# From a power-law depolarisation current to a constant loss ratio

A gate oxide is charged, then shorted, and a current flows back that fades as $t^{-n}$ with $0<n<1$. This is the Curie–von Schweidler law. The exponent $n$ alone fixes the ratio of loss to storage in the relaxing part of the oxide's response to an alternating field:

$$\frac{\chi''(\omega)}{\chi'(\omega)}=\cot\frac{n\pi}{2},\qquad \chi',\ \chi''\propto\omega^{\,n-1}.$$

You will derive this twice, first from the response in time and then from a sum of relaxing modes. Cover the lines after each **Predict** and commit to an answer before you read on.

## Conventions and the model film

The film has thickness $d$ and a uniform field $E$. Its displacement is

$$D=\varepsilon_0\varepsilon_\infty E+P,$$

where the real constant $\varepsilon_\infty$ holds the instantaneous response and $P$ is the slow, relaxing polarisation. An alternating field is written as the real part of $E_\omega e^{i\omega t}$ with $\omega>0$, and

$$P_\omega=\varepsilon_0\chi(\omega)E_\omega,\qquad \chi=\chi'-i\chi''.$$

**Predict.** With this sign convention, does a lossy film have positive or negative $\chi''$?

The current density due to $P$ is $i\omega P_\omega$, so the mean power absorbed per volume is

$$\tfrac12\,\mathrm{Re}\left(i\omega P_\omega E_\omega^*\right)=\tfrac12\,\omega\varepsilon_0\chi''|E_\omega|^2 .$$

Loss means positive $\chi''$.

The worked numbers belong to a model of an Al₂O₃ film grown by atomic layer deposition (ALD). Its exponent $n=$ 0.98 and its instantaneous permittivity $\varepsilon_\infty=$ 8 are assumed. The exercise sets $d=$ 10 nm, a charging voltage of 1 V held for 1000 s, and a depolarisation current density of 2 × 10⁻⁹ A/cm² read 1 s after the short. The results describe this model film.

## Route 1: the response in time

### Step 1. Turn the current into a response function

Let the polarisation be linear in the field, causal, and governed by a law that does not change with time. Then

$$P(t)=\varepsilon_0\int_0^\infty f(t')\,E(t-t')\,dt' .$$

The function $f$ weighs the field that acted a time $t'$ ago. A field $E_0$ acts from $-t_c$ until $0$, when the electrodes are shorted and the field drops to zero.

**Predict.** For $t>0$, over which range of $t'$ does the integral still see the field?

The field acted between $t$ and $t+t_c$ ago. Hence

$$P(t)=\varepsilon_0E_0\int_t^{t+t_c}f(t')\,dt',$$

and the magnitude of the depolarisation current density is

$$j(t)=-\frac{dP}{dt}=\varepsilon_0E_0\left[f(t)-f(t+t_c)\right].$$

The instantaneous part of $D$ has vanished with the field and adds nothing for $t>0$. Conduction is taken to vanish at zero field.

Now let the charging time grow without bound, with $f\to0$ at late times. The second term goes to zero, and $j(t)=\varepsilon_0E_0f(t)$. A current proportional to $t^{-n}$ therefore means

$$f(t)=A\,t^{-n},\qquad A>0 .$$

For a finite charge, the same $f$ gives

$$j(t)=\varepsilon_0E_0A\left[t^{-n}-(t+t_c)^{-n}\right].$$

The bracket differs from $t^{-n}$ by the fraction $(1+t_c/t)^{-n}$, which vanishes as $t_c/t\to\infty$.

### Step 2. Apply an alternating field

Insert $E_\omega e^{i\omega t}$ into the response integral. The factor $e^{i\omega t}$ comes out, and what remains is

$$\chi(\omega)=A\int_0^\infty t^{-n}e^{-i\omega t}\,dt .$$

The integral is understood as the limit of integrals from $r$ to $R$, with $r\to0$ and $R\to\infty$. The oscillation makes it awkward on the real axis, so let $t$ be complex.

**Predict.** Into which half of the complex $t$ plane should you turn the path so that the oscillation becomes a decay?

Put $t=-iu$ with $u>0$. Then $e^{-i\omega t}=e^{-\omega u}$, which decays. The path turns by a quarter circle into the lower half-plane.

### Step 3. Show that the arcs vanish

Place the branch cut of $t^{-n}$ on the negative real axis. The integrand is then analytic in the sector between the two paths, and Cauchy's theorem makes the two path integrals equal up to the arcs at $r$ and $R$.

On the outer arc, $t=Re^{-i\theta}$ with $0\le\theta\le\pi/2$. Since $\sin\theta\ge2\theta/\pi$ there, its contribution is bounded by

$$R^{1-n}\int_0^{\pi/2}e^{-2\omega R\theta/\pi}\,d\theta\le\frac{\pi}{2\omega}R^{-n}.$$

On the inner arc the bound is $\tfrac{\pi}{2}r^{1-n}$.

**Predict.** Which condition on $n$ removes which arc?

The outer arc vanishes because $n>0$, and the inner arc because $n<1$. Both ends of the interval $0<n<1$ have been used.

### Step 4. Read off the phase

On the turned path, $dt=-i\,du$ and $t^{-n}=e^{i\pi n/2}u^{-n}$. Therefore

$$\chi(\omega)=A\,(-i)\,e^{i\pi n/2}\int_0^\infty u^{-n}e^{-\omega u}\,du .$$

The integral is a gamma function, $\Gamma(1-n)\,\omega^{n-1}$. The prefactor is a pure phase:

$$-i\,e^{i\pi n/2}=e^{-i\pi(1-n)/2}=\sin\frac{n\pi}{2}-i\cos\frac{n\pi}{2}.$$

**Predict.** Before you read the next line, write down $\chi'$ and $\chi''$. Remember the minus sign in $\chi=\chi'-i\chi''$.

$$\chi'(\omega)=A\,\Gamma(1-n)\sin\frac{n\pi}{2}\;\omega^{n-1},$$

$$\chi''(\omega)=A\,\Gamma(1-n)\cos\frac{n\pi}{2}\;\omega^{n-1}.$$

Divide the second by the first. The amplitude, the gamma function and the frequency cancel:

$$\boxed{\frac{\chi''}{\chi'}=\cot\frac{n\pi}{2}}$$

The ratio is the tangent of the angle $(1-n)\pi/2$ by which the polarisation lags behind the field. A change of frequency rescales the amplitude of $\chi$ and leaves this angle alone.

## Route 2: a sum of relaxing modes

Start afresh, without the response function and without the Fourier integral. Picture the polarisation as a sum of independent modes, each of which relaxes at its own rate $s$. The modes with rates between $s$ and $s+ds$ carry the polarisation $p_s\,ds$, which obeys

$$\frac{dp_s}{dt}=-s\,p_s+\varepsilon_0\,a(s)\,E(t).$$

The function $a(s)$ says how strongly the field drives the modes of rate $s$. It is the unknown of this route.

### Step 1. Find the drive strength from the current

Hold the field at $E_0$ until each mode is in its steady state, $p_s=\varepsilon_0aE_0/s$. Then short the film.

**Predict.** What current does each group of modes deliver, and does the factor $1/s$ survive?

With the field gone, $p_s$ decays as $e^{-st}$. Its rate of decrease is $s\,p_s=\varepsilon_0aE_0e^{-st}$, so the factor $1/s$ cancels. Summed over the modes,

$$j(t)=\varepsilon_0E_0\int_0^\infty a(s)\,e^{-st}\,ds .$$

This must equal $\varepsilon_0E_0A\,t^{-n}$. The integral is a Laplace transform, and the gamma integral supplies a function with the required transform:

$$\int_0^\infty s^{n-1}e^{-st}\,ds=\Gamma(n)\,t^{-n}\qquad(n>0).$$

A Laplace transform determines its function apart from isolated changes that do not affect integrals. Hence

$$a(s)=\frac{A}{\Gamma(n)}\,s^{n-1}.$$

All drive strengths are positive.

### Step 2. Drive each mode with an alternating field

Replace the time derivative by $i\omega$. The mode equation gives

$$p_s=\frac{\varepsilon_0\,a(s)}{s+i\omega}\,E_\omega,\qquad \frac{1}{s+i\omega}=\frac{s}{s^2+\omega^2}-i\,\frac{\omega}{s^2+\omega^2}.$$

The storage and the loss can now be summed separately:

$$\chi'=\frac{A}{\Gamma(n)}\int_0^\infty\frac{s^{n}}{s^2+\omega^2}\,ds,\qquad
\chi''=\frac{A}{\Gamma(n)}\int_0^\infty\frac{\omega\,s^{n-1}}{s^2+\omega^2}\,ds .$$

**Predict.** Substitute $s=\omega x$. What power of $\omega$ leaves each integral?

Both give $\omega^{n-1}$. The frequency dependence is settled before either integral is evaluated, and the ratio cannot depend on frequency:

$$\chi'=\frac{A\,\omega^{n-1}}{\Gamma(n)}J(n+1),\qquad \chi''=\frac{A\,\omega^{n-1}}{\Gamma(n)}J(n),$$

$$J(b)=\int_0^\infty\frac{x^{b-1}}{1+x^2}\,dx .$$

### Step 3. Evaluate the one integral that is left

Put $u=x^2$. For $0<b<2$ the result is a beta integral, and the reflection formula of the gamma function finishes it:

$$J(b)=\frac12\int_0^\infty\frac{u^{b/2-1}}{1+u}\,du=\frac12\,\Gamma\!\left(\frac b2\right)\Gamma\!\left(1-\frac b2\right)=\frac{\pi}{2\sin(\pi b/2)} .$$

**Predict.** You need $b=n$ for the loss and $b=n+1$ for the storage. What does the sine become in the second case?

It becomes $\sin\left((n+1)\pi/2\right)=\cos(n\pi/2)$. Therefore

$$\chi'=\frac{\pi A\,\omega^{n-1}}{2\,\Gamma(n)\cos(n\pi/2)},\qquad \chi''=\frac{\pi A\,\omega^{n-1}}{2\,\Gamma(n)\sin(n\pi/2)},$$

and the ratio is

$$\boxed{\frac{\chi''}{\chi'}=\frac{\cos(n\pi/2)}{\sin(n\pi/2)}=\cot\frac{n\pi}{2}}$$

### Step 4. Compare the amplitudes

In Route 1 the storage carries $\sin(n\pi/2)$ in the numerator. In Route 2 it carries $\cos(n\pi/2)$ in the denominator.

**Predict.** Do the routes disagree?

They agree, by the reflection formula

$$\Gamma(n)\,\Gamma(1-n)=\frac{\pi}{\sin n\pi}=\frac{\pi}{2\sin(n\pi/2)\cos(n\pi/2)} .$$

Solve it for $\Gamma(1-n)$ and insert the result in Route 1. Both components of Route 2 appear, with the same amplitude $A$.

## The model film, with $n$ close to 1

To keep units simple, define the pure number $B=t_1f(t_1)=A\,t_1^{1-n}$ at the reading time $t_1$. Then $A\,\omega^{n-1}=B(\omega t_1)^{n-1}$. The current law with finite charging time gives

$$B=\frac{j(t_1)\,t_1}{\varepsilon_0E_0\left[1-(1+t_c/t_1)^{-n}\right]},\qquad E_0=\frac{V_0}{d}.$$

For the model film $B=$ 0.0226. The total loss tangent includes the instantaneous response:

$$\tan\delta=\frac{\chi''}{\varepsilon_\infty+\chi'} .$$

**Predict.** As the frequency rises, which of the columns $\chi'$, $\chi''$ and $\chi''/\chi'$ will change?

| Frequency (Hz) | $\chi'$ | $\chi''$ | $\chi''/\chi'$ | $\tan\delta$ |
|---|---|---|---|---|
| 100 | 0.982 | 0.0309 | 0.0314 | 0.00344 |
| 10000 | 0.896 | 0.0282 | 0.0314 | 0.00317 |
| 1000000 | 0.817 | 0.0257 | 0.0314 | 0.00291 |

The two components fall together, by 16.8 % from the first row to the last, and their ratio stays put. The constant ratio belongs to the relaxing susceptibility. The loss tangent in the last column has $\varepsilon_\infty$ in its denominator and changes with frequency.

**Predict.** Let $n\to1$ at fixed $A$. The ratio tends to zero. Does the loss vanish too?

Write $\Gamma(1-n)\cos(n\pi/2)=\Gamma(1-n)\sin\left((1-n)\pi/2\right)$. As $n\to1$ the gamma function grows as $1/(1-n)$ while the sine shrinks as $(1-n)\pi/2$. Their product tends to $\pi/2$, so

$$\chi''\to\frac{\pi}{2}A,\qquad \chi'\sim\frac{A}{1-n}.$$

The loss stays finite and becomes independent of frequency. The ratio tends to zero because the storage grows without bound. At the film's exponent the product is 1.55, against a limit of 1.57.

This also yields a direct reading of loss from current. Since $t f(t)=A\,\omega^{n-1}$ at $t=1/\omega$,

$$\chi''(\omega)=\Gamma(1-n)\cos\frac{n\pi}{2}\;\left[\frac{t\,j(t)}{\varepsilon_0E_0}\right]_{t=1/\omega},$$

where $j$ is the current after an unlimited charge.

## What each route assumes

Both routes assume a uniform field, a polarisation linear in that field, properties that do not drift, and a power law that holds at all times with $0<n<1$.

**Route 1** adds causality, through an integral over past fields alone. It makes no statement about what relaxes. The condition $n<1$ enters at short times and $n>0$ at long times.

**Route 2** adds a mechanism: independent modes, each with a single rate, with rates that extend from zero to infinity. Causality is built into the mode equation. The condition $n<1$ makes the storage integral converge at fast rates, and $n>0$ makes the loss integral converge at slow ones. The modes reproduce the power law mathematically, which does not prove that a film contains them.

One further point concerns the steady state in Route 2. The stored polarisation $\int(a/s)\,ds$ diverges at slow rates, since $a/s\propto s^{n-2}$. After a finite charge each mode holds the fraction $1-e^{-st_c}$ of its steady value. The stored total is then finite, and the current becomes $\varepsilon_0E_0A[t^{-n}-(t+t_c)^{-n}]$, as in Route 1. The current law of Step 1 is its limit for $t_c\to\infty$.

### Test the premise at short times

Suppose that the power law starts at an assumed onset time $t_0=$ 1 ns, with $f=0$ before it. Any faster response is counted in $\varepsilon_\infty$.

**Predict.** For $n$ close to 1 and $\omega t_0\ll1$, which suffers more from the missing early times, $\chi'$ or $\chi''$?

Let $x_0=\omega t_0$. At early times $\cos\omega t$ is close to one and $\sin\omega t$ is close to $\omega t$. The missing shares of $\chi'$ and $\chi''$ are, to leading order in $x_0$,

$$S'=\frac{x_0^{1-n}}{(1-n)\,\Gamma(1-n)\sin(n\pi/2)},\qquad
S''=\frac{x_0^{2-n}}{(2-n)\,\Gamma(1-n)\cos(n\pi/2)} .$$

The bounds $1-x^2/2\le\cos x\le1$ and $x-x^3/6\le\sin x\le x$ limit the relative errors of these shares to $x_0^2/2$ and $x_0^2/6$.

At 10000 Hz the storage loses 83.4 % of its value, and the loss component loses 0.00327 %. The ratio becomes

$$\frac{1-S''}{1-S'}\cot\frac{n\pi}{2},$$

which is 0.189 instead of 0.0314. In this model more than half of $\chi'$ comes from times before the onset, while the loss barely notices them. To use the cotangent law with $n$ close to 1, the relaxing storage must include the power-law response down to the shortest times.

What does a missing early part do to the ratio as $n$ approaches 1? The plot shows $\chi''/\chi'$ against $n$ at 10000 Hz for the complete power law, for the onset at 1 ns and for an onset a thousand times earlier. The complete law falls towards zero, while both curves with an onset stay well above zero, the one with the earlier onset lying closer to the cotangent.

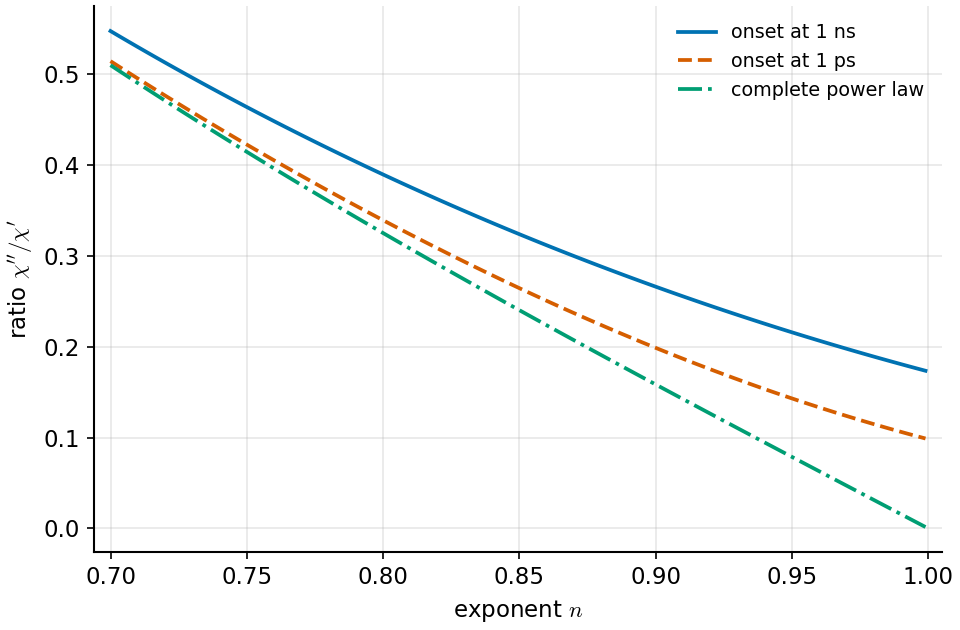

## Check yourself

**Problem 1.** A second model film has $n=$ 0.9. What is $\chi''/\chi'$?

*Answer.* $\cot(n\pi/2)=$ 0.158.

**Problem 2.** An exercise gives the ratio of the complete relaxing part as 0.05. Which exponent belongs to it?

*Answer.* The ratio is $\tan\left((1-n)\pi/2\right)$, so $n=1-(2/\pi)\arctan(\chi''/\chi')=$ 0.968.

**Problem 3.** The first model film is charged for ten times as long as the delay at which the current is read. By what fraction does the current fall short of its value after an unlimited charge?

*Answer.* By $(1+t_c/t)^{-n}=11^{-n}$, which is 9.54 %.